\section*{Wall loss of N atoms from a depth profile in a deep hole}

\subsection*{Model}

I want the probability with which N atoms are lost by pairing to N$_2$ on the wall of a nitride-lined hole, given readings of the atom density at six depths. I treat the hole as a model system. It is a straight round tube of diameter $w$, with the depth $z$ measured from the mouth. It has no bottom, and the atom density $n(z)$ tends to zero as $z\to\infty$. The state is steady and isothermal, the atoms have mean speed $\bar v$ and do not collide in the gas, and those that survive a wall collision leave by the cosine law. The density varies slowly over one diameter, so transport is Knudsen diffusion with $D=w\bar v/3$.

The flux striking the wall is $n\bar v/4$. I define $s$ as the net number of atoms lost per atom striking, so each molecule formed counts as two lost atoms. For second-order pairing I take
\begin{equation}
s=\kappa n=s_0\,\frac{n}{n_0},\qquad s_0\ll1,
\end{equation}
where $\kappa$ is a constant of the wall, $n_0=n(0)$ is the density just inside the mouth, and $s_0=\kappa n_0$ is the unknown. The wall area per unit volume is $4/w$, so the atom balance reads
\begin{equation}
\frac{w\bar v}{3}\,\frac{d^2n}{dz^2}=\frac{4}{w}\,s\,\frac{n\bar v}{4}.
\label{eq:balance}
\end{equation}
The speed cancels, and with $u=n/n_0$ I have $u''=3s_0u^2/w^2$. Multiplying by $u'$ and integrating gives
\begin{equation}
(u')^2=\frac{2s_0}{w^2}\,u^3 ,
\end{equation}
where the constant of integration is zero because $u$ vanishes at infinite depth. On the decreasing branch $(u^{-1/2})'=\sqrt{s_0/2}/w$, and $u(0)=1$ fixes the solution:
\begin{equation}
\frac{n(z)}{n_0}=\left(1+\frac{z}{L}\right)^{-2},\qquad L=w\sqrt{\frac{2}{s_0}} .
\label{eq:profile}
\end{equation}
Slow variation over a diameter means $L\gg w$. My rival hypothesis is a constant probability $s_c$, for which Eq.~\eqref{eq:balance} gives $u=e^{-z/\lambda}$ with $\lambda=w/\sqrt{3s_c}$.

\subsection*{Readings}

The following values are made for the exercise and rounded as data are. The signal $y$, in arbitrary units, is proportional to the density: $y=Au(z)$ with $A$ unknown.

\begin{center}
\begin{tabular}{lcccccc}
\hline
$z_i$ (nm) & 100 & 300 & 600 & 1000 & 1500 & 2200 \\
$y_i$ & 98.9 & 65.8 & 44.9 & 26.9 & 17.7 & 10.1 \\
\hline
\end{tabular}
\end{center}

Each of the $N=6$ readings has an independent relative error with standard deviation $\sigma=3\,\%$. The diameter is $w=50$~nm with $\sigma_w=1$~nm. The origin of the depth scale is uncertain by $\sigma_z=10$~nm. A background has been subtracted, and the remainder, common to all readings, is zero within $\sigma_B=0.2$ signal units. All uncertainties are standard deviations of mutually independent errors, and I carry them through to first order.

\subsection*{Inversion}

Equation~\eqref{eq:profile} makes the inverse square root of the signal a straight line:
\begin{equation}
y^{-1/2}=a+bz,\qquad A=a^{-2},\qquad L=\frac{a}{b},\qquad s_0=\frac{2w^2}{L^2}.
\label{eq:line}
\end{equation}
The standard deviation of $y_i^{-1/2}$ is $\sigma y_i^{-1/2}/2$, so I minimise
\begin{equation}
\chi^2=\sum_i\rho_i^2,\qquad \rho_i=\frac{2}{\sigma}\left[\sqrt{y_i}\,(a+bz_i)-1\right].
\label{eq:chi}
\end{equation}
With $S_k=\sum_i y_iz_i^k$ and $T_k=\sum_i\sqrt{y_i}\,z_i^k$, the normal equations are $aS_0+bS_1=T_0$ and $aS_1+bS_2=T_1$. Their solution is
\begin{equation}
a=\frac{S_2T_0-S_1T_1}{S_0S_2-S_1^2},\qquad b=\frac{S_0T_1-S_1T_0}{S_0S_2-S_1^2}.
\end{equation}
With depths in micrometres I find $S_0=264.3$, $S_1=132.24$, $S_2=138.68$, $T_0=37.329$ and $T_1=25.937$. Hence $a=0.0911$ and $b=0.1001\,\mu\mathrm{m}^{-1}$, which give $A=120.4$, $L=910$~nm and $s_0=0.00603$. The decay length is $18.2$ diameters, consistent with the premises $L\gg w$ and $s_0\ll1$.

For the rival hypothesis I fit a straight line to $\ln y_i$ against $z_i$ with equal weights and obtain $\lambda=944$~nm, or $s_c=0.00094$. Its residuals $\rho_i^{c}$ are the deviations of $\ln y_i$ from that line divided by $\sigma$. Both fits take the background as zero, and in both a positive residual means a reading above the curve. The table also lists the fitted signal $\hat y_i=(a+bz_i)^{-2}$ and the ratio $q_i=z_i/(L+z_i)$, which governs the errors below.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$z_i$ (nm) & $\hat y_i$ & $q_i$ & $\rho_i$ & $\rho_i^{c}$ \\
\hline
100 & 97.7 & 0.099 & $0.4$ & $6.1$ \\
300 & 68.1 & 0.248 & $-1.1$ & $-0.4$ \\
600 & 43.7 & 0.397 & $0.9$ & $-2.6$ \\
1000 & 27.3 & 0.523 & $-0.5$ & $-5.5$ \\
1500 & 17.2 & 0.622 & $1.0$ & $-1.8$ \\
2200 & 10.3 & 0.707 & $-0.7$ & $4.2$ \\
\hline
\end{tabular}
\end{center}

Each fit has four degrees of freedom, so a correct model has an expected $\chi^2$ of 4. The algebraic profile gives $4.0$. The exponential gives $95$, with readings above the curve at both ends and below it in between. Of the two wall laws I keep the second-order one.

The readings fall ever less steeply with depth on a logarithmic scale, a bend that the algebraic profile follows and the exponential, a straight line on this scale, cannot. I plot the signal $y$ against $z$ together with both fits, using $A=120.4$ and $L=910$~nm for second-order loss and $\lambda=944$~nm for a constant loss probability.

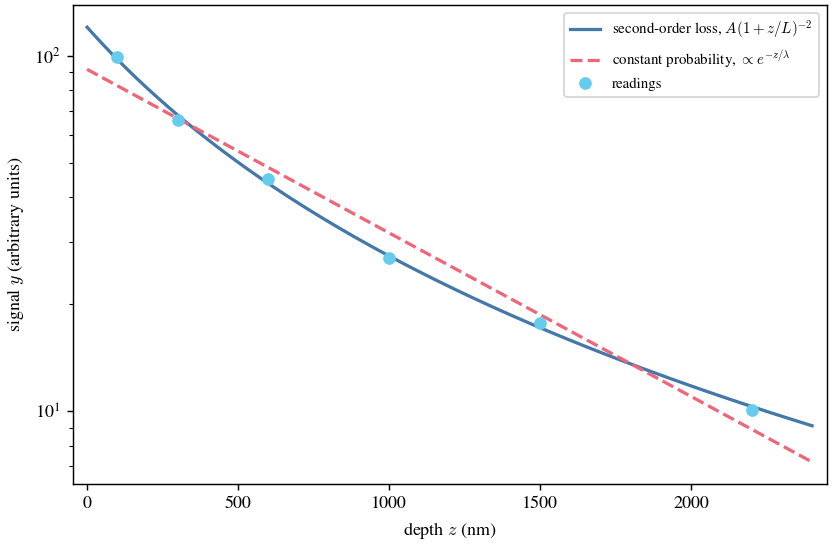

\subsection*{How the errors carry through}

From $\ln y=\ln A-2\ln(1+z/L)$ and $L\propto s_0^{-1/2}$ at fixed $w$,
\begin{equation}
\frac{\partial\ln y_i}{\partial\ln A}=1,\qquad \frac{\partial\ln y_i}{\partial\ln s_0}=-q_i .
\end{equation}
Let readings that lie on the curve acquire small relative errors $\epsilon_i$. The residuals in Eq.~\eqref{eq:chi} become $\sigma\rho_i=\epsilon_i-\delta\ln A+q_i\,\delta\ln s_0$. Minimising their sum of squares is a linear regression of $\epsilon_i$ on $q_i$, with the solution
\begin{equation}
\delta\ln s_0=-\frac{1}{Q}\sum_i(q_i-\bar q)\,\epsilon_i,\qquad
\delta\ln A=\bar\epsilon+\bar q\,\delta\ln s_0 .
\label{eq:response}
\end{equation}
Bars denote means over the readings, and $Q=\sum_i(q_i-\bar q)^2$. Here $\bar q=0.433$ and $Q=0.266$. A common gain error makes all $\epsilon_i$ equal and drops out of $s_0$.

\emph{Scatter.} For independent errors, Eq.~\eqref{eq:response} gives
\begin{equation}
\sigma_{\ln s_0}=\frac{\sigma}{\sqrt Q},\qquad
\sigma_{\ln A}=\sigma\sqrt{\frac1N+\frac{\bar q^{\,2}}{Q}},
\end{equation}
which are $5.8\,\%$ and $2.8\,\%$. Since $0\le q_i<1$, I have $Q\le\sum_i(q_i-\tfrac12)^2\le N/4$. No placement of $N$ such readings can therefore bring the scatter error of $s_0$ below $2\sigma/\sqrt N$, here $2.4\,\%$.

\emph{Background.} A remainder $B$ in every reading gives $\epsilon_i=B/\hat y_i$, so
\begin{equation}
\delta\ln s_0=c_BB,\qquad c_B=-\frac1Q\sum_i\frac{q_i-\bar q}{\hat y_i}=-0.128
\end{equation}
per signal unit. A positive remainder lowers the inferred $s_0$. The contribution to the uncertainty is $|c_B|\sigma_B=2.6\,\%$.

\emph{Depth origin.} If every recorded depth exceeds the true one by $\Delta$, the line in Eq.~\eqref{eq:line} keeps its slope and its intercept becomes $a-b\Delta$. The residuals do not change, so the fit cannot reveal this error. The inferred length becomes $L-\Delta$, so $\delta\ln s_0=2\Delta/L$, and the contribution is $2\sigma_z/L=2.2\,\%$.

\emph{Diameter.} The fit for $L$ does not involve $w$, while $s_0\propto w^2$ at fixed $L$. The contribution is $2\sigma_w/w=4.0\,\%$.

The four contributions add in quadrature:
\begin{equation}
\left(\frac{\sigma_{s_0}}{s_0}\right)^2=\frac{\sigma^2}{Q}+c_B^2\sigma_B^2+\frac{4\sigma_z^2}{L^2}+\frac{4\sigma_w^2}{w^2}.
\end{equation}
The relative variance of $L$ is one quarter of the sum of the first three terms. My result is
\begin{equation}
s_0=0.00603\pm0.00047,\qquad L=(910\pm31)\ \mathrm{nm}.
\end{equation}
Scatter is the largest contribution to the total of $7.8\,\%$ in $s_0$. Repeating the readings at the same depths would reduce it and leave the other three, which together amount to $5.2\,\%$.

\subsection*{What the inferred length predicts}

If the mouth density is multiplied by $f$ at fixed $\kappa$, with $fs_0$ still small, then $s_0$ becomes $fs_0$ and $L$ becomes $L/\sqrt f$. By Eq.~\eqref{eq:profile} the density at a depth $z>0$ is multiplied by
\begin{equation}
G=f\left(\frac{L+z}{L+\sqrt f\,z}\right)^2<\left(1+\frac Lz\right)^2 .
\end{equation}
The bound corresponds to the density $2w^2/(\kappa z^2)$, which is independent of $n_0$. At my deepest point, $z=2200$~nm, the fitted $L$ gives $G=1.37$ for $f=4$, whereas a constant loss probability would give $G=f$. Within the model, no increase of the mouth density can raise the density there by more than a factor of $2.00$.